\section*{Model and statement}

Trimethylindium flows over an InP surface at temperature $T$, with no phosphorus precursor in the gas, and releases indium at a constant rate from time $t=0$. The indium collects in droplets. Their number per unit area, $N(t)$, rises by nucleation and falls by coalescence. The \emph{saturated density} $N_s$ is defined as the first maximum of $N(t)$. The surface is modelled as a flat, uniform, inert plane with $N_0$ adsorption sites per unit area.

\paragraph{Supply of metal.}
Let $p$ be the partial pressure of the alkyl and $c=p/k_BT$ its number density in the ideal gas far from the surface. The alkyl reaches the surface with a mass-transfer coefficient $k_g$ and decomposes there in a first-order reaction with rate constant $k_r$, giving one indium atom per molecule. If $c_w$ is its density at the surface, the steady state requires $k_g(c-c_w)=k_rc_w$. The number of atoms released per unit area and time is therefore
\begin{equation}
F=k_rc_w=\frac{k_gk_r}{k_g+k_r}\,c .
\label{eq:supply}
\end{equation}
We take $F$ to be the same on the droplets and on the free surface. \emph{Complete condensation} means that no released atom desorbs or is consumed by the substrate.

\paragraph{Nucleation.}
Single adatoms have the density $n$ per unit free area and the diffusion coefficient $D$. All larger clusters are immobile. The \emph{critical size} $i\ge1$ means that clusters of up to $i$ atoms can decay, whereas clusters of $i+1$ or more atoms cannot; the latter are counted as droplets. The binding energy $E_i$ of the critical cluster is measured from $i$ separate adatoms and is positive for a bound cluster, with $E_1=0$.

A dilute population of critical clusters with density $n_i$ and $C_i$ configurations per site has the chemical potential $-E_i+k_BT\ln(n_i/C_iN_0)$, where $C_1=1$. In local equilibrium this equals $i$ times the adatom chemical potential $k_BT\ln(n/N_0)$, which gives the law of mass action
\begin{equation}
n_i=C_iN_0\left(\frac{n}{N_0}\right)^{i}e^{E_i/k_BT}.
\label{eq:massaction}
\end{equation}
A droplet is born when a critical cluster captures one more adatom. With a constant, dimensionless capture number $\sigma_i$, the birth rate per unit free area is
\begin{equation}
J=\sigma_iDnn_i=KDn^{i+1},\qquad K=\sigma_iC_iN_0^{1-i}e^{E_i/k_BT}.
\label{eq:J}
\end{equation}

\paragraph{Droplet shape.}
A compact three-dimensional droplet is taken to be a spherical cap with a size-independent contact angle $\theta$ and a volume $\Omega$ per atom. A cap of base radius $r$ is cut from a sphere of radius $r/\sin\theta$, so its volume is
\begin{equation}
V=\int_{r\cot\theta}^{r/\sin\theta}\pi\left(\frac{r^2}{\sin^2\theta}-z^2\right)dz=fr^3,\qquad
f=\frac{\pi\,(2-3\cos\theta+\cos^3\theta)}{3\sin^3\theta}.
\label{eq:cap}
\end{equation}
Two droplets merge as soon as their bases touch.

\paragraph{To be shown.}
With the abbreviations
\begin{equation}
m=i+\frac52,\qquad \Lambda=\frac{K}{\Omega}\left(\frac{F}{D}\right)^{i},
\label{eq:Lambda}
\end{equation}
the saturated density is
\begin{equation}
N_s=\eta\,\Lambda^{1/m},
\label{eq:law}
\end{equation}
where the pure number $\eta$ does not depend on $F$, $D$, $K$ or $\Omega$. Since $K$, $\Omega$ and $F/D$ have the dimensions of length to the powers $2i-2$, $3$ and $-4$, the quantity $\Lambda$ is a length to the power $-(2i+5)$, and $\Lambda^{1/m}$ is an inverse area. Inserting $K$ from \eqref{eq:J} gives the droplet density law in full:
\begin{equation}
\frac{N_s}{N_0}=\eta\left(\frac{\sigma_iC_i}{\Omega N_0^{3/2}}\right)^{\frac{1}{i+5/2}}
\left(\frac{F}{DN_0^2}\right)^{\frac{i}{i+5/2}}
\exp\left[\frac{E_i}{(i+5/2)\,k_BT}\right].
\label{eq:full}
\end{equation}

\section*{Solution 1: integration of the mean-field rate equations}

The method replaces the surface by three averages: the adatom density $n$, the droplet density $N$, and the fraction $Z$ of the surface covered by droplet bases. All droplets are represented by one radius $r$, defined by
\begin{equation}
Z=\pi r^2N .
\label{eq:Z}
\end{equation}

\paragraph{Step 1. Adatom balance.}
Per unit total area, adatoms are supplied at the rate $F(1-Z)$. Each droplet captures them at the rate $\sigma Dn$, with a constant capture number $\sigma$, and each birth uses $i+1$ of them. Leaving out the metal held in clusters of $2$ to $i$ atoms, we have
\begin{equation}
\frac{d}{dt}\bigl[(1-Z)n\bigr]=F(1-Z)-\sigma DnN-(i+1)(1-Z)J .
\label{eq:balance}
\end{equation}
We assume the quasi-steady regime, in which the time derivative and the last term are both small against the supply. Capture by droplets then balances the supply:
\begin{equation}
n=\frac{F(1-Z)}{\sigma DN}.
\label{eq:n}
\end{equation}
By \eqref{eq:J}, the birth rate per unit total area is
\begin{equation}
(1-Z)J=KD\left(\frac{F}{\sigma DN}\right)^{i+1}(1-Z)^{i+2}.
\label{eq:birth}
\end{equation}

\paragraph{Step 2. Growth of the covered area.}
Each droplet gains $F(1-Z)/N$ atoms per unit time by diffusion and $FZ/N$ by release on its own surface, together $F/N$. With \eqref{eq:cap}, and with $\dot r$ denoting the speed at which the edge of a droplet advances,
\begin{equation}
3fr^2\,\dot r=\frac{\Omega F}{N}.
\label{eq:rdot}
\end{equation}
We close the equations by attributing the change of $Z$ to this growth: births and mergers are counted in $N$ but are taken to leave the covered area unchanged. Using \eqref{eq:rdot} and then \eqref{eq:Z},
\begin{equation}
\frac{dZ}{dt}=2\pi rN\dot r=\frac{2\pi\Omega F}{3fr}
=\frac{2\pi^{3/2}\Omega F}{3f}\left(\frac{N}{Z}\right)^{1/2}.
\label{eq:Zdot}
\end{equation}
The factor $N^{1/2}$ comes from the three-dimensional shape: at a given coverage, more numerous droplets are lower, so a given volume of metal covers more new area.

\paragraph{Step 3. Loss by coalescence.}
Two droplets touch when their centres are $2r$ apart. In a time $dt$ this contact distance grows by $2\dot r\,dt$ and sweeps a ring of area $2\pi(2r)(2\dot r\,dt)$ around each centre. If the centres are uncorrelated at this distance, the ring contains on average $8\pi Nr\dot r\,dt$ other centres. Multiplying by $N/2$ counts each pair once, and each merger removes one droplet. The loss rate per unit area is thus
\begin{equation}
M=4\pi N^2r\dot r=2N\frac{dZ}{dt},
\label{eq:merge}
\end{equation}
and the droplet density obeys
\begin{equation}
\frac{dN}{dt}=(1-Z)J-2N\frac{dZ}{dt}.
\label{eq:Ndot}
\end{equation}

\paragraph{Step 4. Coverage as the independent variable.}
By \eqref{eq:Zdot}, $Z$ increases with time and can replace it. Dividing \eqref{eq:Ndot} by \eqref{eq:Zdot} and inserting \eqref{eq:birth} gives
\begin{equation}
\frac{dN}{dZ}=A\,Q(Z)\,N^{-(i+3/2)}-2N,
\label{eq:bernoulli}
\end{equation}
where
\begin{equation}
A=\frac{3f}{2\pi^{3/2}\sigma^{i+1}}\,\Lambda,\qquad Q(Z)=Z^{1/2}(1-Z)^{i+2}.
\label{eq:AQ}
\end{equation}
The birth rate contributes $F^{i+1}D^{-i}$ and the division by $dZ/dt$ removes one power of $F$, which leaves the combination $(F/D)^i$ in $\Lambda$.

Equation \eqref{eq:bernoulli} is a Bernoulli equation. Multiplication by $mN^{m-1}=mN^{i+3/2}$ makes it linear in $y=N^m$:
\begin{equation}
\frac{dy}{dZ}+2my=mA\,Q(Z).
\label{eq:linear}
\end{equation}
With the integrating factor $e^{2mZ}$ and the initial condition $y(0)=0$,
\begin{equation}
N^m=A\,H(Z),\qquad H(Z)=m\int_0^Z Q(z)\,e^{2m(z-Z)}\,dz .
\label{eq:solution}
\end{equation}
The function $H$ contains no parameter other than $i$. A start from some other value $y_0$ at a small coverage $Z_0$ would add the term $[y_0-AH(Z_0)]\,e^{-2m(Z-Z_0)}$ to $y$. This term carries the memory of the initial transient, during which $n$ builds up to the value \eqref{eq:n}, and we assume that it is small against $AH$ at the maximum.

\paragraph{Step 5. The maximum.}
From \eqref{eq:linear}, $H'=m(Q-2H)$. The sign of $dN/dZ$ is therefore that of $G=e^{2mZ}(Q-2H)$. On differentiating $G$, the terms in $Q-2H$ cancel:
\begin{equation}
G'=e^{2mZ}Q',\qquad Q'=\frac{(1-2mZ)(1-Z)^{i+1}}{2Z^{1/2}}.
\label{eq:G}
\end{equation}
Thus $G$ starts from $G(0)=0$, rises until $Z=1/(2m)$, and then falls monotonically to $G(1)=-2e^{2m}H(1)<0$. It has a single zero $Z_s$ between $1/(2m)$ and $1$, where $N$ passes through its single maximum. The zero is the root of
\begin{equation}
Q(Z_s)=2H(Z_s),
\label{eq:Zs}
\end{equation}
so the coverage at saturation is fixed by $i$ and does not depend on $F$, $D$ or $E_i$. Putting $H(Z_s)=Q(Z_s)/2$ into \eqref{eq:solution} yields
\begin{equation}
N_s=\eta_1\Lambda^{1/m},\qquad
\eta_1=\left[\frac{3f\,Z_s^{1/2}(1-Z_s)^{i+2}}{4\pi^{3/2}\sigma^{i+1}}\right]^{1/m}.
\label{eq:eta1}
\end{equation}
This is \eqref{eq:law}, and hence \eqref{eq:full}, with an explicit coefficient.

\section*{Solution 2: similarity of the spatial growth process}

This method keeps the position and size of every droplet and the full adatom field $n(\mathbf x,t)$. It uses no droplet capture number, no representative radius and no formula for the merger rate. The law follows from the way in which the rules of the process change under a change of scale.

\paragraph{Step 1. The rules of the process.}
The unbounded surface is empty at $t=0$. Between the droplets the adatoms diffuse, and the droplet edges are perfect sinks:
\begin{equation}
\frac{\partial n}{\partial t}=D\nabla^2n+F,\qquad n=0\ \text{on every edge}.
\label{eq:diffusion}
\end{equation}
The atoms bound in small clusters or used in a birth are not subtracted from this field. Droplet $j$, of base radius $r_j$, grows by release on its own surface and by the diffusion current across its edge:
\begin{equation}
3fr_j^2\frac{dr_j}{dt}=\Omega\left(\pi r_j^2F+D\oint_j\frac{\partial n}{\partial\nu}\,dl\right),
\label{eq:growth}
\end{equation}
where $dl$ is the line element and the normal $\nu$ points from the droplet to the free surface. Births are random events whose probability in an area $d^2x$ and a time $dt$ is, by \eqref{eq:J},
\begin{equation}
dP=KD\,n(\mathbf x,t)^{i+1}\,d^2x\,dt .
\label{eq:poisson}
\end{equation}
A new droplet has the radius $r_0$ given by $fr_0^3=(i+1)\Omega$. Two droplets that touch are replaced by one with $r^3=r_1^3+r_2^3$, placed at the volume-weighted mean of their centres, and this is repeated until no bases overlap.

\paragraph{Step 2. Change of scale.}
Introduce three scales, as yet undetermined, by
\begin{equation}
\mathbf x=\ell\,\mathbf X,\qquad r_j=\ell\rho_j,\qquad n=n_*u,\qquad t=t_*\tau .
\label{eq:scales}
\end{equation}
With derivatives and line elements now taken in $\mathbf X$, the rules \eqref{eq:diffusion}, \eqref{eq:growth} and \eqref{eq:poisson} become
\begin{equation}
\frac{\ell^2}{Dt_*}\frac{\partial u}{\partial\tau}=\nabla^2u+\frac{F\ell^2}{Dn_*},
\label{eq:sdiff}
\end{equation}
\begin{equation}
3f\rho_j^2\frac{d\rho_j}{d\tau}=\frac{\Omega Ft_*}{\ell}\,\pi\rho_j^2
+\frac{\Omega Dn_*t_*}{\ell^3}\oint_j\frac{\partial u}{\partial\nu}\,dl,
\label{eq:sgrowth}
\end{equation}
\begin{equation}
dP=KDn_*^{i+1}\ell^2t_*\;u^{i+1}\,d^2X\,d\tau .
\label{eq:sbirth}
\end{equation}
The edge integral brings no power of $\ell$, because the factors from the normal derivative and the line element cancel. The edge condition $u=0$, the contact condition and the merger rule are homogeneous and keep their form.

\paragraph{Step 3. Choice of the scales.}
The source term in \eqref{eq:sdiff} and the first coefficient in \eqref{eq:sgrowth} equal one if
\begin{equation}
n_*=\frac{F\ell^2}{D},\qquad t_*=\frac{\ell}{\Omega F}.
\label{eq:nt}
\end{equation}
Here $n_*$ is the adatom density built up during one diffusion time $\ell^2/D$, and $t_*$ is the time needed to deposit a layer of thickness $\ell$. The second coefficient in \eqref{eq:sgrowth} then equals one as well. The remaining freedom is used to set the coefficient in \eqref{eq:sbirth} to one:
\begin{equation}
KD\left(\frac{F\ell^2}{D}\right)^{i+1}\ell^2\,\frac{\ell}{\Omega F}
=\Lambda\,\ell^{2i+5}=1,\qquad \ell=\Lambda^{-1/(2m)}.
\label{eq:ell}
\end{equation}
Of the $2i+5$ powers of $\ell$, the adatom density supplies $2i+2$, the area supplies $2$, and the growth time of a three-dimensional droplet supplies $1$.

\paragraph{Step 4. The remaining parameters.}
Apart from $i$ and $f$, the scaled process contains two numbers, the coefficient of $\partial u/\partial\tau$ and the scaled radius at birth:
\begin{equation}
\epsilon=\frac{\ell^2}{Dt_*}=\frac{\Omega F\ell}{D},\qquad \delta=\frac{r_0}{\ell}.
\label{eq:small}
\end{equation}
Two surfaces with the same $i$, $f$, $\epsilon$ and $\delta$ obey the same scaled rules from the same empty initial state, so their scaled droplet patterns have the same statistics. If $g$ is the mean number of droplets per unit scaled area, then
\begin{equation}
N(t)=\ell^{-2}\,g(t/t_*;\,i,f,\epsilon,\delta).
\label{eq:similar}
\end{equation}
At fixed $K$ and $\Omega$, equation \eqref{eq:ell} gives
\begin{equation}
\epsilon\propto\left(\frac FD\right)^{(i+5)/(2i+5)},\qquad
\delta\propto\left(\frac FD\right)^{i/(2i+5)},
\label{eq:limits}
\end{equation}
so both tend to zero with $F/D$. We assume that in this limit $g$ tends to a finite function $g_0(\tau;i,f)$ which has a first maximum, at $\tau=\tau_s$, and that $\epsilon$ and $\delta$ are small enough for $g$ to be replaced by $g_0$.

\paragraph{Step 5. The maximum.}
The position and height of that maximum are properties of $g_0$ and thus depend on nothing but $i$ and $f$. From \eqref{eq:similar} and \eqref{eq:ell},
\begin{equation}
N_s=\eta_2\,\ell^{-2}=\eta_2\Lambda^{1/m},\qquad \eta_2=g_0(\tau_s;i,f).
\label{eq:eta2}
\end{equation}
This is again \eqref{eq:law}, and hence \eqref{eq:full}. The covered fraction is a ratio of areas and is unchanged by the scaling, so its value at saturation is likewise independent of $F$, $D$ and $E_i$.

\paragraph{Step 6. An explicit coefficient from one cell.}
Similarity leaves $\eta_2$ undetermined. To obtain a number, replace the neighbourhood of a droplet by a circular cell of fixed radius $R$, with $N=1/(\pi R^2)$ and no current across its rim, and set $\epsilon=\delta=0$. At a distance $s$ from the centre, the solution of \eqref{eq:diffusion} with $n(r)=0$ and $n'(R)=0$ is
\begin{equation}
n=\frac{FR^2}{D}\,\phi(\xi,a),\qquad
\phi=\frac12\ln\frac{\xi}{a}-\frac{\xi^2-a^2}{4},\qquad
\xi=\frac sR,\quad a=\frac rR .
\label{eq:cell}
\end{equation}
The current into the droplet is $2\pi rDn'(r)=\pi F(R^2-r^2)$. Equation \eqref{eq:growth} then integrates to $fr^3=\pi R^2\Omega Ft$, so that
\begin{equation}
t=\frac{fRa^3}{\pi\Omega F},\qquad dt=\frac{3fR\,a^2}{\pi\Omega F}\,da .
\label{eq:celltime}
\end{equation}
Integrate \eqref{eq:poisson} over the free part of the cell and over the time the droplet takes to reach the rim, where it meets its neighbours:
\begin{equation}
P=6fI_i\,\Lambda R^{2i+5},\qquad
I_i=\int_0^1da\,a^2\int_a^1d\xi\,\xi\,\phi^{i+1}.
\label{eq:P}
\end{equation}
The substitution $a=\xi w$ maps the domain onto the unit square, with the weight $\xi^4w^2$ and $\phi=-\tfrac12\ln w-\tfrac14\xi^2(1-w^2)$. Two binomial expansions and the integral $\int_0^1w^{b-1}(-\ln w)^q\,dw=q!/b^{q+1}$ give
\begin{equation}
I_i=\sum_{\alpha=0}^{i+1}\sum_{\beta=0}^{\alpha}
\binom{i+1}{\alpha}\binom{\alpha}{\beta}
\frac{(-1)^{\alpha+\beta}\,(i+1-\alpha)!}{2^{i+1+\alpha}\,(2\alpha+5)\,(2\beta+3)^{i+2-\alpha}}.
\label{eq:Isum}
\end{equation}
The probability that the cell sees no new birth before its droplet reaches the rim is $e^{-P}$. Cells with large $P$ are therefore likely to be subdivided, and cells with small $P$ are likely to survive until coalescence. Adopting $P=1$ as the criterion for the cell size at saturation gives
\begin{equation}
N_s=\frac{1}{\pi R^2}=\eta_c\Lambda^{1/m},\qquad \eta_c=\frac{(6fI_i)^{1/m}}{\pi}.
\label{eq:etac}
\end{equation}
Another threshold $P_0$ would multiply $\eta_c$ by $P_0^{-1/m}$ and leave the exponents unchanged.

\section*{Consequences and a numerical case}

\paragraph{Saturation and fixed dose.}
For $Z\ll1$, and with mergers left out, \eqref{eq:birth} and \eqref{eq:Ndot} integrate to
\begin{equation}
N^{i+2}=\frac{(i+2)K}{\sigma^{i+1}}\left(\frac FD\right)^{i}Ft .
\label{eq:early}
\end{equation}
Surfaces compared at the same dose $Ft$ in this early stage thus show the exponent $i/(i+2)$. The dose at saturation is not fixed: by \eqref{eq:nt} it is $\tau_s\ell/\Omega$, proportional to $N_s^{-1/2}$. A dose proportional to $N^{-1/2}$ on the right of \eqref{eq:early} raises the power of $N$ from $i+2$ to $i+5/2$. The law \eqref{eq:full} therefore refers to growth that is continued up to the maximum set by coalescence.

\paragraph{Pressure and temperature.}
At fixed temperature, \eqref{eq:supply} and \eqref{eq:full} give $N_s\propto p^{i/m}$. Let $D=D_0e^{-E_d/k_BT}$ and $k_r\propto e^{-E_r/k_BT}$, and hold $c$, $k_g$ and the other parameters fixed. The derivative of $\ln F$ with respect to $1/k_BT$ is then $-E_rk_g/(k_g+k_r)$, and
\begin{equation}
\frac{d\ln N_s}{d(1/k_BT)}=\frac{1}{i+5/2}\left(E_i+iE_d-iE_r\,\frac{k_g}{k_g+k_r}\right).
\label{eq:arrhenius}
\end{equation}
For a supply limited by gas transport, $k_r\gg k_g$, the slope tends to $(E_i+iE_d)/m$. For a supply limited by decomposition, $k_r\ll k_g$, it is lower by $iE_r/m$.

\paragraph{Coefficients.}
For an assumed contact angle $\theta=\pi/3$, which gives $f=1.01$, and an assumed capture number $\sigma=5$, equations \eqref{eq:Zs}, \eqref{eq:eta1}, \eqref{eq:Isum} and \eqref{eq:etac} give the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$i$ & $i/m$ & $Z_s$ & $\eta_1$ & $I_i$ & $\eta_c$\\
\hline
1 & $2/7$ & $0.303$ & $0.139$ & $0.00169$ & $0.0860$\\
2 & $4/9$ & $0.239$ & $0.147$ & $7.61 \times 10^{-4}$ & $0.0963$\\
3 & $6/11$ & $0.198$ & $0.152$ & $4.80 \times 10^{-4}$ & $0.110$\\
\hline
\end{tabular}
\end{center}

For these parameters the two coefficients differ by less than a factor of two in each row.

How does the droplet density pass through saturation as the surface fills? The figure shows $N/\Lambda^{1/m}$ from \eqref{eq:solution} against the coverage $Z$ for $\theta=\pi/3$ and $\sigma=5$: nucleation drives a steep rise to a broad maximum of height $\eta_1$ at $Z_s$, beyond which coalescence removes droplets faster than they are born. From $i=1$ to $i=3$ the maximum moves from $Z_s=0.303$ to $0.198$, while its height changes only from $0.139$ to $0.152$.

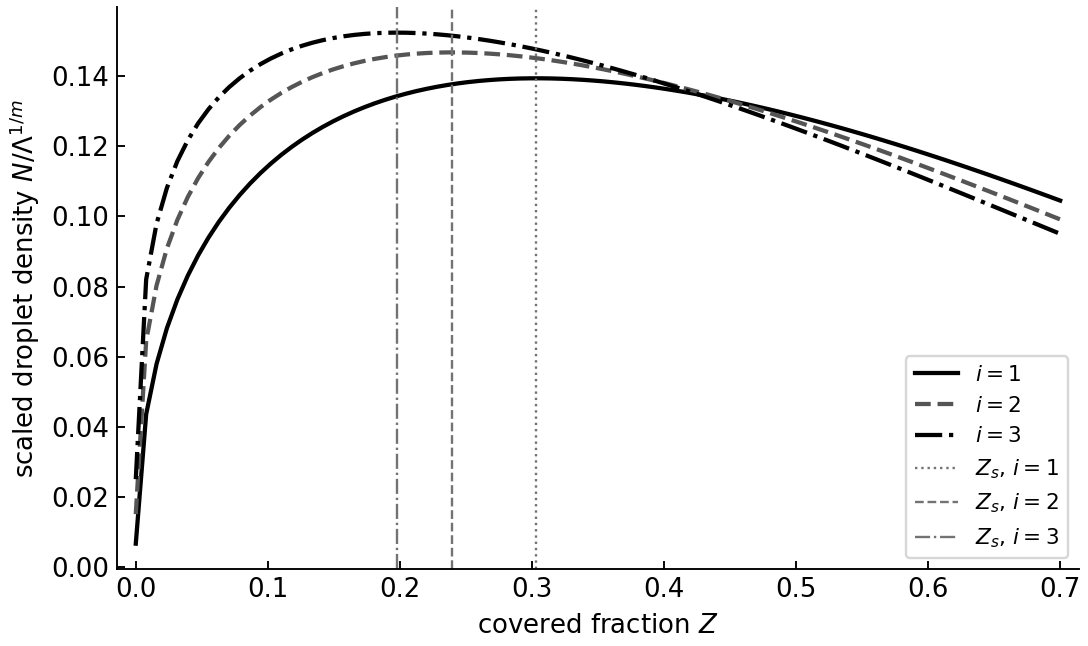

\paragraph{A model surface.}
Take $T=600\ \mathrm{K}$ and $p=0.1\ \mathrm{Pa}$. All further parameters are assumed, so the results belong to the model and are not measured properties of indium on InP. For the supply we assume $k_g=3\ \mathrm{cm/s}$ and $k_r=10\ \mathrm{cm/s}$. For the surface we assume $N_0=6\ \mathrm{nm^{-2}}$, $D_0=0.001\ \mathrm{cm^2/s}$ and $E_d=0.4\ \mathrm{eV}$. For the clusters we assume $i=3$, $E_i=0.5\ \mathrm{eV}$, $C_i=1$, $\sigma_i=2$ and $\Omega=0.025\ \mathrm{nm^3}$, with $\theta$ and $\sigma$ as above.

Then $F=0.279\ \mathrm{nm^{-2}\,s^{-1}}$, $D=4.37 \times 10^{-7}\ \mathrm{cm^2/s}$ and $\ell=66.3\ \mathrm{nm}$. Solution 1 gives $N_s=3.46 \times 10^{9}\ \mathrm{cm^{-2}}$ with a base radius of $42.6\ \mathrm{nm}$, and the cell of Solution 2 gives $N_s=2.50 \times 10^{9}\ \mathrm{cm^{-2}}$. In both, doubling the alkyl pressure multiplies $N_s$ by $1.46$.

At the maximum of Solution 1, the site occupancy is $n/N_0=4.93 \times 10^{-6}$ and the share of the adatom supply used in births is $(i+1)J/F=4.21 \times 10^{-7}$. The ratio of the adatom relaxation time $(1-Z)/(\sigma DN)$ to the growth time $Z/(dZ/dt)$ is $1.82 \times 10^{-7}$. The parameters of Solution 2 are $\epsilon=1.06 \times 10^{-8}$ and $\delta=0.00698$. Each of these five numbers is below one hundredth.

\section*{What each route assumes}

\paragraph{Both routes.}
\begin{enumerate}
\item The release rate $F$ is constant and uniform, and condensation is complete. The alkyl chemistry enters through \eqref{eq:supply} and does not alter $D$, $E_i$ or $\theta$.
\item The surface is uniform and inert, so that droplets are born from adatoms with no preferred sites.
\item The critical size is the same over the range of $F$ and $T$ considered. Clusters up to that size are dilute and in local equilibrium with the adatoms, and the metal they hold is left out of the balance. This gives $J=KDn^{i+1}$ and the factor $e^{E_i/k_BT}$ in $K$.
\item Droplets neither migrate nor lose atoms, and they are caps of fixed contact angle at all sizes. The relation $V=fr^3$ supplies the half-integer in $i+5/2$.
\item Droplets merge on contact, and saturation means the first maximum of $N(t)$.
\end{enumerate}

\paragraph{Solution 1 in addition.}
\begin{enumerate}
\item The birth rate is evaluated at the mean adatom density, so the average of $n^{i+1}$ is replaced by the power of the average.
\item The adatom density is quasi-steady, births take a small share of the supply, and the memory of the initial transient is small at the maximum.
\item One radius and one constant capture number describe all droplets, and the covered area changes by growth and not by births or mergers.
\item Droplet centres are uncorrelated at the contact distance, which gives the loss term $2N\,dZ/dt$.
\end{enumerate}
From these premises the route proves that a single maximum exists, and it yields the curve $N(Z)$, the coverage $Z_s$ and the coefficient $\eta_1$. The constancy of $\sigma$ is not needed for the exponents. If $\sigma$ is a function of $Z$, the factor $\sigma^{-(i+1)}$ moves from $A$ into $Q$, equation \eqref{eq:linear} stays linear, and $N^m$ remains proportional to $\Lambda$ at every coverage.

\paragraph{Solution 2 in addition.}
\begin{enumerate}
\item The adatoms form a continuous diffusion field, the droplet edges are perfect sinks, and births are random events with the local rate \eqref{eq:poisson} that do not themselves deplete the field.
\item Merging is instantaneous, conserves volume and introduces no length or time of its own.
\item The scaled density has a finite limit as $\epsilon$ and $\delta$ tend to zero, this limit has a first maximum, and the surface is close enough to the limit for $g_0$ to apply.
\item For the coefficient $\eta_c$, but not for the exponents, the neighbourhood of a droplet is a fixed circular cell and saturation is identified with $P=1$.
\end{enumerate}
This route takes the existence of the maximum as a premise, whereas Solution 1 derives it. In return it retains the distribution of droplet sizes, the correlations of their positions and the variation of $n$ between them. Under its premises the exponent $i/(i+5/2)$ and the energy $E_i/(i+5/2)$ hold without the mean-field closures of Solution 1.